\appendix
\section{Barrier bound from a molecular dynamics run without events}
\label{app:silent}

\subsection{Problem}

A molecular dynamics (MD) simulation follows one Cu adatom on the surface of a Ta liner. After equilibration at $T = 400$~K the adatom is watched for $t = 1$~ns, and it does not leave its adsorption site. We call a run with this outcome \emph{silent}. The outcome is to be used in a kinetic Monte Carlo (KMC) model of a process step that lasts $t_p = 10$~s at $T_p = 300$~K. The following premises define the model of the adatom.

\begin{enumerate}
\item[P1.] The hops form a Poisson process. The probability that the adatom leaves its site along path $i$ in a short interval $ds$ is $k_i\,ds + o(ds)$, where the rate $k_i$ is constant at fixed temperature and independent of the earlier history.
\item[P2.] Each rate has the Arrhenius form $k_i = \nu_i \exp(-E_i/k_B T)$, where $k_B$ is the Boltzmann constant. The prefactor $\nu_i$ and the barrier $E_i$ are the same at all temperatures considered.
\item[P3.] The sites are equivalent and form a square lattice with an assumed spacing $\ell = 0.3$~nm. Each site has an assumed number $z = 4$ of paths, one to each nearest neighbour. The paths share one unknown barrier $E$ and an assumed prefactor $\nu_0 = 5$~ps$^{-1}$ per path.
\item[P4.] The length of the run is fixed beforehand, and every hop is recorded, including a hop that is later reversed.
\end{enumerate}

The lattice and the prefactor are assumed parameters. The barriers, times and distances that follow from them belong to this model and are not measured properties of Cu on Ta.

\begin{enumerate}
\item[(a)] Find the upper limit on the total escape rate at a confidence level of $95$ percent, and show what this level means.
\item[(b)] Convert the limit into a lower bound on the barrier. State what remains of the bound if the paths are not equivalent.
\item[(c)] Find the probability of a silent run as a function of the true barrier.
\item[(d)] Find the change of the bound when the prefactor is ten times smaller, and when the confidence level is raised to $99$ percent.
\item[(e)] Find the total silent time at $T$, and alternatively the temperature of a silent run of length $t$, that would establish $E > E_* = 0.5$~eV. Compare the chances that the two plans stay silent for an assumed true barrier $E_0 = 0.6$~eV.
\item[(f)] Bound the hop rate and the root-mean-square displacement in the process step. The KMC model is to treat the adatom as immobile if the probability of at least one hop during the step is below $\delta = 0.01$. Decide whether the MD run establishes this.
\end{enumerate}

\subsection{Solution}

\subsubsection*{(a) Upper limit on the rate}

Let $\tau$ be the time of the first hop, counted from the start of the observation, and let $S(s)$ be the probability that $\tau > s$. By P1 the probabilities of leaving along the different paths add to first order in $ds$, so the total escape rate is
\begin{equation}
k = \sum_i k_i .
\label{eq:total}
\end{equation}
The adatom has made no hop by the time $s + ds$ if it has made none by the time $s$ and makes none in the following interval. The second event is independent of the history, so the probabilities multiply:
\begin{equation}
S(s+ds) = S(s)\,(1 - k\,ds) + o(ds).
\end{equation}
Subtracting $S(s)$, dividing by $ds$ and letting $ds \to 0$ gives $dS/ds = -kS$. With $S(0) = 1$ the solution is
\begin{equation}
S(s) = e^{-ks}.
\label{eq:survival}
\end{equation}
The probability density of $\tau$ is $-dS/ds = k e^{-ks}$, and the mean residence time in a site is
\begin{equation}
\langle \tau \rangle = \int_0^\infty s\,k e^{-ks}\,ds = \frac{1}{k}.
\label{eq:mean}
\end{equation}

By P4 a silent run is the event $\tau > t$, which has the probability $e^{-kt}$. This probability is largest at $k = 0$ and falls monotonically with $k$, so the observation limits the rate from above and leaves it free from below. We write the confidence level as $1 - \epsilon$ and adopt the convention that a rate is rejected if it gives a silent run with probability $\epsilon$ or less. The boundary $k_U$ of the rejected rates satisfies $\exp(-k_U t) = \epsilon$. The rates that remain are
\begin{equation}
k < k_U = \frac{a}{t}, \qquad a = \ln\frac{1}{\epsilon}.
\label{eq:rate}
\end{equation}
The number $a = k_U t$ is the expected number of hops in the run at the limiting rate. At the required level $\epsilon = 1/20$, so $a = \ln 20 = 2.996$ and
\begin{equation}
k_U = \frac{2.996}{1\ \mathrm{ns}} = 3.00\ \mathrm{ns}^{-1}.
\label{eq:ratenum}
\end{equation}
The rounded form $3/t$ exceeds this limit by $0.14$ percent. By Eq.~\eqref{eq:mean}, the same statement puts the mean residence time above $1/k_U = 334$~ps. These results rest on P1 and P4 and involve neither the prefactor nor the lattice.

The confidence level is a property of the rule that turns an outcome into a statement, and it refers to repetitions of the run at a fixed, unknown $k$. To evaluate it we need a rule for every outcome. Let $\tau_c = \min(\tau, t)$ be the time observed without a hop, and let the rule assert that $k < a/\tau_c$. For a silent run $\tau_c = t$, and the assertion is Eq.~\eqref{eq:rate}. The assertion is false when $k\tau_c \ge a$.

There are two cases. If $kt < a$, then $k\tau_c \le kt < a$, and the assertion is true whatever the outcome. If $kt \ge a$, the condition $k\tau_c \ge a$ is equivalent to $\tau \ge a/k$, which has the probability
\begin{equation}
\int_{a/k}^{\infty} k e^{-ks}\,ds = e^{-a} = \epsilon .
\label{eq:coverage}
\end{equation}
For every value of $k$ the rule therefore yields a true statement with probability at least $1 - \epsilon$. Any statement deduced from it by means of the premises is true at least as often, and so holds at the same confidence level.

\subsubsection*{(b) Lower bound on the barrier}

For the equivalent paths of P3, Eq.~\eqref{eq:total} and P2 give
\begin{equation}
k = \nu \exp\left(-\frac{E}{k_B T}\right), \qquad \nu = z\nu_0 .
\label{eq:arrhenius}
\end{equation}
The prefactor $\nu$ that belongs to the escape rate is thus the sum over all paths out of the site. Solved for the barrier, Eq.~\eqref{eq:arrhenius} reads $E = k_B T \ln(\nu/k)$, which decreases monotonically with $k$. The inequality $k < k_U$ is therefore equivalent to
\begin{equation}
E > E_L = k_B T \ln\frac{\nu t}{a},
\label{eq:bound}
\end{equation}
with $a = \ln 20$ at the required level. The bound is positive when $\nu t > a$. For $\nu t < a$ even a vanishing barrier gives a silent run with a probability above $\epsilon$, and no barrier $E \ge 0$ is rejected.

With the data of the problem, the thermal energy and the total prefactor are
\begin{align}
k_B T &= (0.08617\ \mathrm{meV\,K^{-1}})(400\ \mathrm{K}) = 34.47\ \mathrm{meV}, \\
\nu &= 4 \times 5\ \mathrm{ps}^{-1} = 20\ \mathrm{ps}^{-1}.
\end{align}
The argument of the logarithm is the pure number
\begin{equation}
\frac{\nu t}{a} = \frac{(20\ \mathrm{ps}^{-1})(1000\ \mathrm{ps})}{2.996} = 6676,
\end{equation}
and the bound is
\begin{equation}
E_L = (34.47\ \mathrm{meV}) \times 8.806 = 0.304\ \mathrm{eV}.
\label{eq:boundnum}
\end{equation}
At $95$ percent confidence, the barrier of the model adatom exceeds $0.304$~eV.

Now drop P3 and let the paths have different barriers and prefactors. No term of Eq.~\eqref{eq:total} is negative, so $k_i \le k$ for each path, and $k < k_U$ implies $k_i < k_U$. With P2 this gives
\begin{equation}
E_i > k_B T \ln\frac{\nu_i t}{a} \qquad \mbox{for every path } i .
\label{eq:each}
\end{equation}
All these inequalities follow from the single statement $k < k_U$. They hold jointly at the level $1 - \epsilon$, whatever the number of paths. For a path with $\nu_i = \nu_0$ the bound is $0.256$~eV, which lies below $E_L$ by $k_B T \ln z = 47.8$~meV. The difference is the information supplied by symmetry: equivalent paths must share the allowed rate equally, whereas a single low path among high ones may take up nearly all of it.

\subsubsection*{(c) Probability of a silent run}

Inserting Eq.~\eqref{eq:arrhenius} into Eq.~\eqref{eq:survival} gives the probability $P_0$ of a silent run for a true barrier $E$. By Eq.~\eqref{eq:bound}, $\nu t = a \exp(E_L/k_B T)$, so that
\begin{equation}
P_0(E) = \exp\left(-\nu t\, e^{-E/k_B T}\right)
= \exp\left(-a\, e^{-(E-E_L)/k_B T}\right).
\label{eq:silent}
\end{equation}
At $E = E_L$ this equals $e^{-a} = \epsilon$, as the construction requires. Table~\ref{tab:silent} lists the escape rate, the mean residence time and $P_0$ for five trial barriers.

\begin{table}[h]
\centering
\caption{Escape rate, mean residence time and probability of a silent run for the model adatom, with $T = 400$~K and $t = 1$~ns.}
\label{tab:silent}
\begin{tabular}{cccc}
\hline
$E$ (eV) & $k$ (ns$^{-1}$) & $\langle\tau\rangle$ (ns) & $P_0$ \\
\hline
$0.28$ & $5.93$ & $0.169$ & $0.00265$ \\
$0.30$ & $3.32$ & $0.301$ & $0.0361$ \\
$0.35$ & $0.778$ & $1.28$ & $0.459$ \\
$0.40$ & $0.182$ & $5.48$ & $0.833$ \\
$0.50$ & $0.0100$ & $99.7$ & $0.990$ \\
\hline
\end{tabular}
\end{table}

The first two trial barriers give $P_0 < \epsilon$ and are rejected, and the other three are compatible with the run. Inverting Eq.~\eqref{eq:silent}, the barrier at which a run is silent with probability $p$ is $k_B T \ln[\nu t/\ln(1/p)]$. The probability therefore rises from $\epsilon$ to $1 - \epsilon$ over an interval of barriers of width
\begin{equation}
\Delta E = k_B T \ln\frac{\ln\epsilon}{\ln(1-\epsilon)} = 0.140\ \mathrm{eV},
\end{equation}
which is independent of $\nu$ and $t$. Every barrier above $E_L + \Delta E = 0.444$~eV gives a silent run with a probability between $1 - \epsilon$ and $1$. The run thus places no upper limit on the barrier.

\subsubsection*{(d) Dependence on the prefactor and the confidence level}

Let $E_L'$ be the bound for other values $\nu'$, $t'$ and $a'$ at the same temperature. Taking the difference of two copies of Eq.~\eqref{eq:bound} gives
\begin{equation}
E_L' - E_L = k_B T \left( \ln\frac{\nu'}{\nu} + \ln\frac{t'}{t} - \ln\frac{a'}{a} \right).
\label{eq:shift}
\end{equation}
A factor of ten in the prefactor or in the silent time moves the bound by $k_B T \ln 10 = 79.4$~meV. For $\nu' = \nu/10$ the bound falls to $0.224$~eV.

If the prefactor is unknown but is at least $\nu_{\min}$, then $E = k_B T \ln(\nu/k) \ge k_B T \ln(\nu_{\min}/k)$, and Eq.~\eqref{eq:bound} holds with $\nu_{\min}$ in place of $\nu$. The value $0.224$~eV is therefore valid for every prefactor that is at least one tenth of the assumed one. Some lower limit on the prefactor is needed, since any $\nu < k_U$ is compatible with the run even at $E = 0$.

At $99$ percent confidence, $a' = 4.605$ and the rate limit becomes $4.61$~ns$^{-1}$. By Eq.~\eqref{eq:shift} the barrier bound falls by $14.8$~meV, to $0.289$~eV. This is less than one fifth of the shift caused by a factor of ten in the prefactor, because $\epsilon$ enters the bound through a double logarithm.

\subsubsection*{(e) Reaching a higher bound}

Consider $M$ statistically independent runs at the same temperature, each started with the adatom equilibrated in its site, with lengths $t_1, \dots, t_M$ fixed beforehand. The probability that all of them are silent is
\begin{equation}
\prod_{j=1}^{M} e^{-k t_j} = \exp\left(-k \sum_{j=1}^{M} t_j\right).
\end{equation}
Equations~\eqref{eq:rate} and \eqref{eq:bound} therefore apply to a set of runs that are all silent, with $t$ taken as their total length. Setting the bound equal to $E_*$ and solving for this total length gives
\begin{equation}
t_* = \frac{a}{\nu} \exp\left(\frac{E_*}{k_B T}\right)
= (0.150\ \mathrm{ps}) \exp(14.51) = 299\ \mathrm{ns}.
\label{eq:time}
\end{equation}
The first plan thus needs $M = 299$ silent runs of $1$~ns each, or one silent run of length $t_*$.

The second plan keeps the length $t$ and raises the temperature. By P2 the logarithm in Eq.~\eqref{eq:bound} does not depend on temperature, so the bound from a silent run is proportional to the temperature of that run. It reaches $E_*$ at
\begin{equation}
T_* = \frac{E_*}{k_B \ln(\nu t/a)} = T\,\frac{E_*}{E_L} = 659\ \mathrm{K}.
\end{equation}

Either plan establishes the bound $E_*$ provided that no hop occurs. For a true barrier $E_0$ the probability of this outcome follows from Eq.~\eqref{eq:silent}, with $E_*$ in place of $E_L$ and the temperature $T_r$ of the plan in place of $T$:
\begin{equation}
P_0 = \exp\left(-a\, e^{-(E_0 - E_*)/k_B T_r}\right).
\end{equation}
For $E_0 = 0.6$~eV it is $0.848$ for the total time $t_*$ at $T_r = T$, and $0.598$ for the time $t$ at $T_r = T_*$. The order is the same for every $E_0 > E_*$, because the inner exponential then grows with $T_r$. The hot run needs less simulated time by the factor $t_*/t = 299$, and it has the smaller chance of staying silent.

The comparison of the two plans is extended to other barriers in the figure, which shows $P_0(E)$ from Eq.~\eqref{eq:silent} with $\nu = 20$~ps$^{-1}$ for the given run ($1$~ns at $400$~K), the long plan ($299$~ns at $400$~K) and the hot plan ($1$~ns at $659$~K). Each curve crosses $\epsilon = 0.05$ at the bound that a silent outcome establishes, $E_L = 0.304$~eV for the given run and $E_* = 0.5$~eV for both plans. A longer time shifts the curve without changing its shape, whereas a higher temperature also widens it, so the hot plan is less likely to stay silent at every barrier above $E_*$.

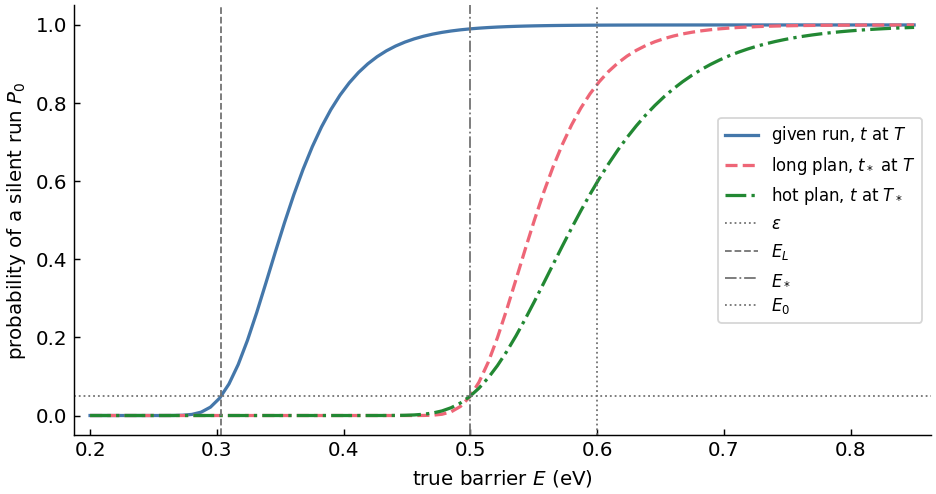

\subsubsection*{(f) Consequence for the KMC model}

Let $k_p$ be the total escape rate at the process temperature, and define $r = T/T_p = 1.333$. Equation~\eqref{eq:arrhenius} gives $\exp(-E/k_B T) = k/\nu$, and hence $\exp(-E/k_B T_p) = (k/\nu)^r$. The rate $k_p = \nu (k/\nu)^r$ increases with $k$, so the limit $k < k_U$ carries over:
\begin{equation}
k_p < k_{p,U} = \nu \left(\frac{a}{\nu t}\right)^{r} = 0.159\ \mathrm{ns}^{-1}.
\label{eq:cold}
\end{equation}

A limit also holds without equivalent paths, provided that $r \ge 1$ and that every prefactor is at least $\nu_0$. Each path then has the rate $\nu_i^{1-r} k_i^r \le \nu_0^{1-r} k_i^r$ at $T_p$. Since $k_i/k \le 1$, we have $(k_i/k)^r \le k_i/k$, and summing over the paths gives $\sum_i k_i^r \le k^r$. Therefore
\begin{equation}
k_p \le \nu_0^{1-r} k^r < \nu_0 \left(\frac{a}{\nu_0 t}\right)^{r} = 0.253\ \mathrm{ns}^{-1},
\end{equation}
which exceeds the limit of Eq.~\eqref{eq:cold} by the factor $z^{r-1} = 1.59$.

For the displacement we return to the lattice of P3. All sites have the same escape rate, so the mean number of hops during the step is $k_p t_p$. The displacement $\mathbf{R}$ is a sum of independent hop vectors, each of length $\ell$ and of zero mean. The cross terms in its square average to zero, so $n$ hops give a mean square $n\ell^2$. Averaging over $n$ gives
\begin{equation}
\langle R^2 \rangle = k_p t_p \ell^2 = 4 D t_p, \qquad D = \frac{k_p \ell^2}{4},
\label{eq:msd}
\end{equation}
where the second equality defines the diffusion coefficient $D$ in two dimensions. With Eq.~\eqref{eq:cold}, the limits at $95$ percent confidence are
\begin{align}
D &< 3.58 \times 10^{-8}\ \mathrm{cm^2\,s^{-1}}, \\
\langle R^2 \rangle^{1/2} &< (0.3\ \mathrm{nm}) \sqrt{1.59 \times 10^{9}} = 1.20 \times 10^{4}\ \mathrm{nm}.
\end{align}
A KMC simulation that uses $E_L$ as its barrier runs at these upper limits.

By Eq.~\eqref{eq:survival}, the probability of at least one hop during the step is $1 - \exp(-k_p t_p)$. It is below $\delta$ when $k_p t_p < -\ln(1-\delta)$. With Eq.~\eqref{eq:arrhenius} at $T_p$, the adatom counts as immobile when
\begin{equation}
E > E_f = k_B T_p \ln\frac{\nu t_p}{-\ln(1-\delta)}
= (25.85\ \mathrm{meV}) \times 37.53 = 0.970\ \mathrm{eV}.
\end{equation}
This threshold lies above $E_L$, and all barriers between the two are compatible with the MD run while failing the criterion. For example, a barrier of $0.5$~eV gives a silent run with probability $0.990$. The same barrier gives on average $7.97 \times 10^{5}$ hops during the process step and, by Eq.~\eqref{eq:msd}, a root-mean-square displacement of $268$~nm.

To establish $E > E_f$ at $400$~K, Eq.~\eqref{eq:time} with $E_f$ in place of $E_*$ requires a total silent time of $0.251$~s, which is $2.5 \times 10^{8}$ times the length of the given run. The silent run of $1$~ns establishes $k < 3.00$~ns$^{-1}$ and, for the assumed prefactor, $E > 0.304$~eV at $95$ percent confidence. It does not establish that the adatom is immobile during the process step.